# No ground state without the dipole self-energy

## Statement

### Premises

**Matter.** $N$ nonrelativistic electrons of mass $m$ and charge $-e$, with $e>0$, move in the whole of three-dimensional space. In SI units their Hamiltonian is

$$H_M=\sum_{j=1}^N\left[-\frac{\hbar^2}{2m}\nabla_j^2+v(\mathbf r_j)\right]+\sum_{j<k}\frac{e^2}{4\pi\varepsilon_0|\mathbf r_j-\mathbf r_k|}. \tag{1}$$

The potential $v$ is the sum of a bounded function and the attractive Coulomb potentials of finitely many clamped nuclei or ion cores. It therefore has a finite upper bound $v_{\max}$. The origin lies at the centre of the positive charge, so the dipole operator is $\boldsymbol\mu=-e\sum_j\mathbf r_j$.

**Field.** There is one lossless mode of frequency $\omega>0$ and volume $\mathcal V$, polarised along $z$. The dipole approximation is imposed at all positions: the coupling vector $\boldsymbol\lambda=\lambda\,\mathbf e_z$, with $\lambda=(\varepsilon_0\mathcal V)^{-1/2}>0$, is constant in space. The mode coordinate and momentum obey $[q,p]=i\hbar$.

**Energies.** Expectation values are taken in normalised, smooth, rapidly decreasing wave functions that are antisymmetric in the electrons. The infimum $E_M$ of $\langle H_M\rangle$ is taken to be finite. A ground state is a normalisable eigenstate whose energy is the infimum of the expectation values of the Hamiltonian.

With $D=\boldsymbol\lambda\cdot\boldsymbol\mu=-e\lambda\sum_j z_j$ and a real number $\eta$, define

$$H_\eta=H_M+\tfrac12\left(p^2+\omega^2q^2\right)-\omega qD+\tfrac{\eta}{2}D^2. \tag{2}$$

The term $\tfrac12D^2$ is the dipole self-energy. The full length-gauge Hamiltonian is $H=H_1$, and the Hamiltonian without the self-energy is $H'=H_0$.

### Results

**A. Without the self-energy there is no ground state.** Let the electrons be localised around a point at distance $a$ along $\boldsymbol\lambda$, and let the mode be displaced to $\omega\langle q\rangle=\langle D\rangle$. This trial state has

$$\langle H'\rangle\le C-\tfrac12(Ne\lambda a)^2, \tag{3}$$

with $C$ independent of $a$. Hence $H'$ is unbounded below for every $\lambda>0$. The same holds for $H_\eta$ with any $\eta<1$.

**B. With the self-energy the energy is bounded below.** The coupling is part of a non-negative square, and

$$H=H_M+\tfrac12p^2+\tfrac12(\omega q-D)^2\ \ge\ E_M+\tfrac12\hbar\omega. \tag{4}$$

**C. A finite electronic basis gives both operators a lowest eigenvalue.** Restrict the electrons to a finite-dimensional space $\mathcal B$ and keep all states of the mode. Let $h$, $d$ and $d^{(2)}$ be the matrices of $H_M$, $D$ and $D^2$ in an orthonormal basis of $\mathcal B$. Write $\Lambda[M]$ for the lowest eigenvalue of a matrix $M$, put $\epsilon_{\mathcal B}=\Lambda[h]$, and let $\delta$ be an eigenvalue of $d$ of largest modulus. The lowest eigenvalues $E'_{\mathcal B}$ of the restricted $H'$ and $E_{\mathcal B}$ of the restricted $H$ satisfy

$$\epsilon_{\mathcal B}-\tfrac12\delta^2\ \le\ E'_{\mathcal B}-\tfrac12\hbar\omega\ \le\ \min\left\{\epsilon_{\mathcal B},\ \tfrac12\delta^2+\Lambda[h-\delta\,d]\right\}, \tag{5}$$

$$\epsilon_{\mathcal B}\ \le\ E_{\mathcal B}-\tfrac12\hbar\omega\ \le\ \Lambda\left[h+\tfrac12d^{(2)}\right]. \tag{6}$$

**D. Without the self-energy, diffuse Gaussians drive that eigenvalue to minus infinity.** For $N=1$, if $\mathcal B$ contains an s and a p$_z$ Gaussian of exponent $\zeta$ centred at the origin, then

$$E'_{\mathcal B}\le\tfrac12\hbar\omega+v_{\max}+\frac{2\hbar^2\zeta}{m}-\frac{e^2\lambda^2}{8\zeta}. \tag{7}$$

The right side tends to $-\infty$ as $\zeta\to0$. Along any sequence of nested bases, $E_{\mathcal B}$ converges to a finite limit.

## Derivation

### 1. Origin of the self-energy

Write the vector potential of the mode as $\mathbf A=\boldsymbol\lambda Q$, with conjugate momentum $P$ and $[Q,P]=i\hbar$. Minimal coupling gives

$$H_{\rm mc}=\sum_j\frac{(-i\hbar\nabla_j+e\boldsymbol\lambda Q)^2}{2m}+V+\tfrac12\left(P^2+\omega^2Q^2\right),$$

where $V$ collects the potential terms of (1). Apply the unitary operator $U=e^{i\theta}$ with $\theta=-QD/\hbar$. It commutes with $Q$ and with all electron positions. By the product rule, it shifts the momentum conjugate to any coordinate $s$ by $-\hbar\,\partial\theta/\partial s$:

$$U(-i\hbar\nabla_j)U^\dagger=-i\hbar\nabla_j-e\boldsymbol\lambda Q,\qquad UPU^\dagger=P+D.$$

The first shift removes the vector potential from the kinetic energy, so

$$UH_{\rm mc}U^\dagger=H_M+\tfrac12(P+D)^2+\tfrac12\omega^2Q^2.$$

Now set $q=-P/\omega$ and $p=\omega Q$. This change is canonical, since $[q,p]=-[P,Q]=i\hbar$, and it turns $(P+D)^2$ into $(\omega q-D)^2$. The outcome is the operator in (4). Expanding the square gives (2) with $\eta=1$, so minimal coupling fixes both the presence of the self-energy and its coefficient.

### 2. Energy of a product state

For real $x$, take the displaced oscillator ground state

$$\chi_x(q)=\left(\frac{\omega}{\pi\hbar}\right)^{1/4}\exp\left[-\frac{\omega}{2\hbar}\left(q-\frac{x}{\omega}\right)^2\right].$$

The density $\chi_x^2$ is a normal distribution with mean $x/\omega$ and variance $\hbar/2\omega$. Differentiation gives $p\chi_x=i\omega(q-x/\omega)\chi_x$. Therefore

$$\langle\omega q\rangle=x,\qquad\langle\omega^2q^2\rangle=x^2+\tfrac12\hbar\omega,\qquad\langle p^2\rangle=\tfrac12\hbar\omega.$$

In a product of $\chi_x$ with any electronic state, the expectation value of $\omega qD$ factorises into $x\langle D\rangle$. Equation (2) then gives

$$\langle H_\eta\rangle=\langle H_M\rangle+\tfrac12\hbar\omega+\tfrac12x^2-x\langle D\rangle+\tfrac{\eta}{2}\langle D^2\rangle. \tag{8}$$

The terms containing $x$ equal $\tfrac12(x-\langle D\rangle)^2-\tfrac12\langle D\rangle^2$ and are smallest at $x=\langle D\rangle$. With this displacement and the variance $\Delta^2=\langle D^2\rangle-\langle D\rangle^2$,

$$\langle H_\eta\rangle=\langle H_M\rangle+\tfrac12\hbar\omega+\tfrac{\eta}{2}\Delta^2-\tfrac{1-\eta}{2}\langle D\rangle^2. \tag{9}$$

### 3. Proof of A

Choose a smooth, normalised, antisymmetric function $\Phi$ that vanishes outside a bounded region, and position it so that $\langle\sum_jz_j\rangle=0$. With spin labels suppressed, define its translate

$$\Phi_a(\mathbf r_1,\dots,\mathbf r_N)=\Phi(\mathbf r_1-a\mathbf e_z,\dots,\mathbf r_N-a\mathbf e_z).$$

A common translation preserves norm and antisymmetry. Since the electrons may occupy all of space, $\Phi_a$ is an admissible state for every $a$. The quantities in (9) behave as follows.

- The kinetic energy $T$ is independent of $a$, because derivatives commute with translations.
- The electron repulsion $W$ is independent of $a$, because it depends on differences of positions.
- The external potential energy $\bar v(a)=\langle\sum_jv(\mathbf r_j)\rangle$ is at most $Nv_{\max}$.
- The distribution of $D$ shifts rigidly, so $\langle D\rangle=-Ne\lambda a$ and $\Delta^2$ is independent of $a$.

Inserting these in (9) gives

$$\langle H_\eta\rangle=T+W+\bar v(a)+\tfrac12\hbar\omega+\tfrac{\eta}{2}\Delta^2-\tfrac{1-\eta}{2}(Ne\lambda a)^2. \tag{10}$$

For $\eta=0$ this yields (3) with $C=T+W+Nv_{\max}+\tfrac12\hbar\omega$. If $v$ vanishes at infinity, then $\bar v(a)\to0$, because the region occupied by $\Phi_a$ recedes from the origin. For one electron the trial energy is then the constant $T+\tfrac12\hbar\omega$, minus $\tfrac12(e\lambda a)^2$, plus a remainder that tends to zero.

For any $\eta<1$ the last term of (10) tends to $-\infty$ as $a\to\infty$, while the other terms stay bounded above. Every proposed ground-state energy is thus undercut by a trial state with large enough $a$, and no ground state exists.

By (3), the trial energy of $H'$ is below a given value $E<C$ as soon as $a>\sqrt{2(C-E)}/(Ne\lambda)$. A weaker coupling increases this distance in proportion to $1/\lambda$ and leaves it finite.

### 4. Proof of B

The operator $D$ acts on the electrons and commutes with $q$ and $p$, so $[\omega q-D,p]=i\hbar\omega$. Define

$$b=\frac{\omega q-D+ip}{\sqrt{2\hbar\omega}}.$$

Multiplying out gives

$$2\hbar\omega\,b^\dagger b=(\omega q-D)^2+p^2+i[\omega q-D,p]=(\omega q-D)^2+p^2-\hbar\omega.$$

For any normalised state $\Psi$ of electrons and mode, entangled or not, it follows that

$$\langle\Psi|H|\Psi\rangle=\langle\Psi|H_M|\Psi\rangle+\tfrac12\hbar\omega+\hbar\omega\,\|b\Psi\|^2. \tag{11}$$

The last term is non-negative. The first is at least $E_M$, as is seen by applying the bound on $H_M$ at each fixed $q$ and integrating over $q$. This proves (4).

For $\eta\ge1$, the operator $H_\eta=H+\tfrac12(\eta-1)D^2$ exceeds $H$ by a non-negative term and obeys the same bound. Together with A, this shows that $H_\eta$ is bounded below if and only if $\eta\ge1$. At the value $\eta=1$ fixed by minimal coupling, the term in $a^2$ in (10) vanishes.

### 5. Proof of C

The restriction of $H'$ is $h+\tfrac12(p^2+\omega^2q^2)-\omega q\,d$. Diagonalise the Hermitian matrix $d$ and call its eigenvalues $d_k$. On the $k$th eigenvector, the part without $h$ becomes

$$\tfrac12p^2+\tfrac12(\omega q-d_k)^2-\tfrac12d_k^2.$$

This is a shifted oscillator with levels $\hbar\omega(n+\tfrac12)-\tfrac12d_k^2$, where $n=0,1,2,\dots$ A finite set of such oscillators has a discrete spectrum that is bounded below. Adding the bounded operator $h$, or $h+\tfrac12d^{(2)}$, preserves both properties, so $E'_{\mathcal B}$ and $E_{\mathcal B}$ exist.

The lowest oscillator level is $\tfrac12\hbar\omega-\tfrac12\delta^2$, and $h\ge\epsilon_{\mathcal B}$. Adding the two bounds gives the left side of (5). For the right side, put $\eta=0$ in (8) and minimise over electronic states in $\mathcal B$ at fixed $x$. The variational principle gives

$$E'_{\mathcal B}\le\tfrac12\hbar\omega+\tfrac12x^2+\Lambda[h-x\,d]$$

for every $x$. The choices $x=0$ and $x=\delta$ are the two entries of the minimum in (5).

The left side of (6) follows from (11), since $\langle H_M\rangle\ge\epsilon_{\mathcal B}$ in the restricted space. The right side follows from (8) with $\eta=1$ and $x=0$, minimised over $\mathcal B$.

### 6. Proof of D

The normalised s and p$_z$ Gaussians, labelled by $l=0$ and $l=1$, are

$$g_{0\zeta}=\left(\frac{2\zeta}{\pi}\right)^{3/4}e^{-\zeta r^2},\qquad g_{1\zeta}=2\sqrt\zeta\,z\,g_{0\zeta}.$$

They have opposite parity, so they are orthogonal and the hybrid $u=(g_{0\zeta}+g_{1\zeta})/\sqrt2$ is normalised. The density $g_{0\zeta}^2$ has variance $1/4\zeta$ along each axis. The diagonal elements of $z$ vanish by parity, which leaves

$$\langle u|z|u\rangle=\langle g_{0\zeta}|z|g_{1\zeta}\rangle=\frac{2\sqrt\zeta}{4\zeta}=\frac{1}{2\sqrt\zeta}.$$

Functions centred on the nucleus thus place the electron at a mean distance $a=1/(2\sqrt\zeta)$ along $\boldsymbol\lambda$.

Direct differentiation gives

$$-\tfrac12\nabla^2g_{l\zeta}=\left[(2l+3)\zeta-2\zeta^2r^2\right]g_{l\zeta}. \tag{12}$$

With $\langle r^2\rangle=(2l+3)/4\zeta$, the kinetic energies are $3\hbar^2\zeta/2m$ for $l=0$ and $5\hbar^2\zeta/2m$ for $l=1$. The cross term vanishes by parity, so $u$ has kinetic energy $2\hbar^2\zeta/m$. Its potential energy is at most $v_{\max}$, and $\tfrac12\langle D\rangle^2=e^2\lambda^2/8\zeta$. Equation (9) with $\eta=0$ and the variational principle now give (7).

Enlarging a basis cannot raise $E_{\mathcal B}$, and (4) bounds it below. Along nested bases it is therefore a monotonic bounded sequence and converges.

## Illustration: a model sodium atom in increasingly diffuse bases

Use atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$. Represent the sodium atom by one electron outside a fixed core of unit charge, with the model potential

$$v(r)=-\frac1r+v_0e^{-\gamma r^2}.$$

The assumed parameters are a core height $v_0$ = 2, a core exponent $\gamma$ = 0.5 and a coupling $\lambda$ = 0.05. This coupling corresponds to a mode volume of 0.745 nm³. All numbers below belong to this model.

Basis $K$ consists of the $K$ pairs of functions $g_{0\zeta}$ and $g_{1\zeta}$ with exponents $\zeta_k=\zeta_0\rho^{-k}$, for $k=0,\dots,K-1$. The assumed first exponent is $\zeta_0$ = 0.5 and the assumed ratio is $\rho$ = 3. Each step in $K$ adds one more diffuse pair.

For two exponents $\zeta$ and $\zeta'$, put $\sigma=\zeta+\zeta'$. The matrix elements follow from (12) and the integral $\int_0^\infty r^ne^{-\sigma r^2}dr=\Gamma(\tfrac{n+1}{2})/(2\sigma^{(n+1)/2})$:

$$S_l=\langle g_{l\zeta}|g_{l\zeta'}\rangle=\left(\frac{2\sqrt{\zeta\zeta'}}{\sigma}\right)^{l+3/2},$$

$$\langle g_{l\zeta}|H_M|g_{l\zeta'}\rangle=S_l\left[(2l+3)\frac{\zeta\zeta'}{\sigma}-\frac{\sqrt\sigma}{\Gamma(l+\tfrac32)}+v_0\left(\frac{\sigma}{\sigma+\gamma}\right)^{l+3/2}\right],$$

$$\langle g_{l\zeta}|z^2|g_{l\zeta'}\rangle=\frac{2l+1}{2\sigma}S_l,\qquad\langle g_{0\zeta}|z|g_{1\zeta'}\rangle=\frac{\sqrt{\zeta'}}{\sigma}S_0.$$

Parity removes the elements of $z$ between equal $l$, and those of the overlap, $H_M$ and $z^2$ between different $l$. The functions are not orthogonal, so $\delta$ and each $\Lambda$ are obtained from the generalised eigenvalue problem with the overlap matrix.

The table lists the bounds (6) for $H$ and (5) for $H'$. Energies are in eV and are measured from $\tfrac12\hbar\omega$, which makes the bounds independent of $\omega$.

| $K$ | Smallest exponent | $H$, lower bound $\epsilon_{\mathcal B}$ | $H$, upper bound | $H'$, lower bound | $H'$, upper bound |
|---|---|---|---|---|---|
| 4 | 0.0185 | -4.517 | -4.256 | -5.422 | -4.517 |
| 5 | 0.00617 | -4.517 | -4.257 | -7.266 | -4.517 |
| 6 | 0.00206 | -4.517 | -4.258 | -12.80 | -9.04 |
| 7 | 6.86 × 10⁻⁴ | -4.517 | -4.258 | -29.4 | -25.4 |
| 8 | 2.29 × 10⁻⁴ | -4.517 | -4.258 | -79.1 | -74.9 |
| 9 | 7.62 × 10⁻⁵ | -4.517 | -4.258 | -228.4 | -224.1 |

The bases are nested, so neither bound for $H$ can rise with $K$. With the self-energy, the lowest eigenvalue in all six bases therefore lies between -4.517 eV and -4.256 eV, an interval of width 0.26 eV.

Dividing every exponent by $\rho$ dilates the functions by $\sqrt\rho$ and multiplies the eigenvalues of $d$ by $\sqrt\rho$. Basis $K+1$ contains this dilated copy of basis $K$, so $\delta^2$ grows by at least the factor $\rho$ with each added pair.

Without the self-energy, the lowest eigenvalue lies at most 0.905 eV below the uncoupled value $\epsilon_{\mathcal B}+\tfrac12\hbar\omega$ for $K=4$, but at least 220 eV below it for $K=9$. The intervals for $K=7$, $8$ and $9$ do not overlap, and each lies below the one before. By (7) with $v_{\max}=v_0$ and $\zeta=\zeta_0\rho^{-(K-1)}$, this eigenvalue tends to $-\infty$ as $K\to\infty$.

How diffuse must the basis be before the missing self-energy shows? The figure plots the tabulated bounds as depths below $\tfrac12\hbar\omega$ against the smallest exponent $\zeta$, at $\lambda$ = 0.05, with $K$ running from 4 on the right to 9 on the left. The depth for $H$ never exceeds the uncoupled value of 4.517 eV, whereas that for $H'$ is already at least 9.04 eV at $\zeta$ = 0.00206 ($K=6$) and then grows roughly as $1/\zeta$, parallel to the term $e^2\lambda^2/8\zeta$ of (7).

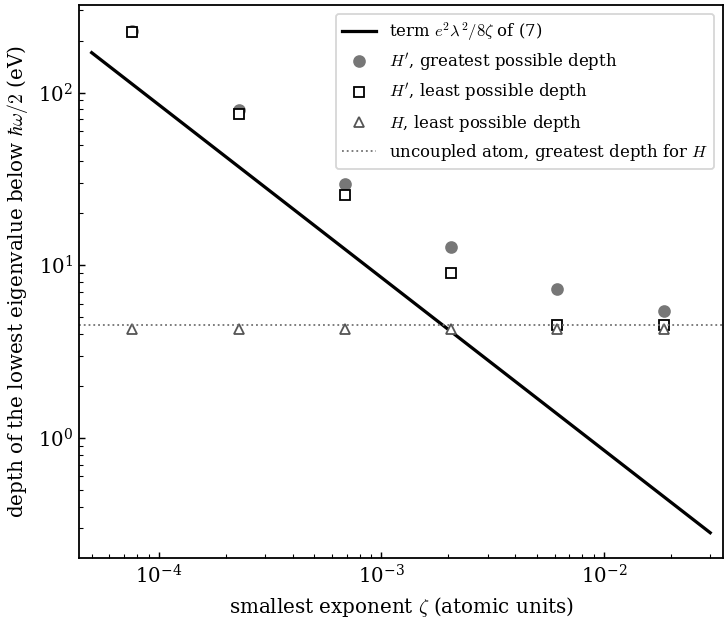

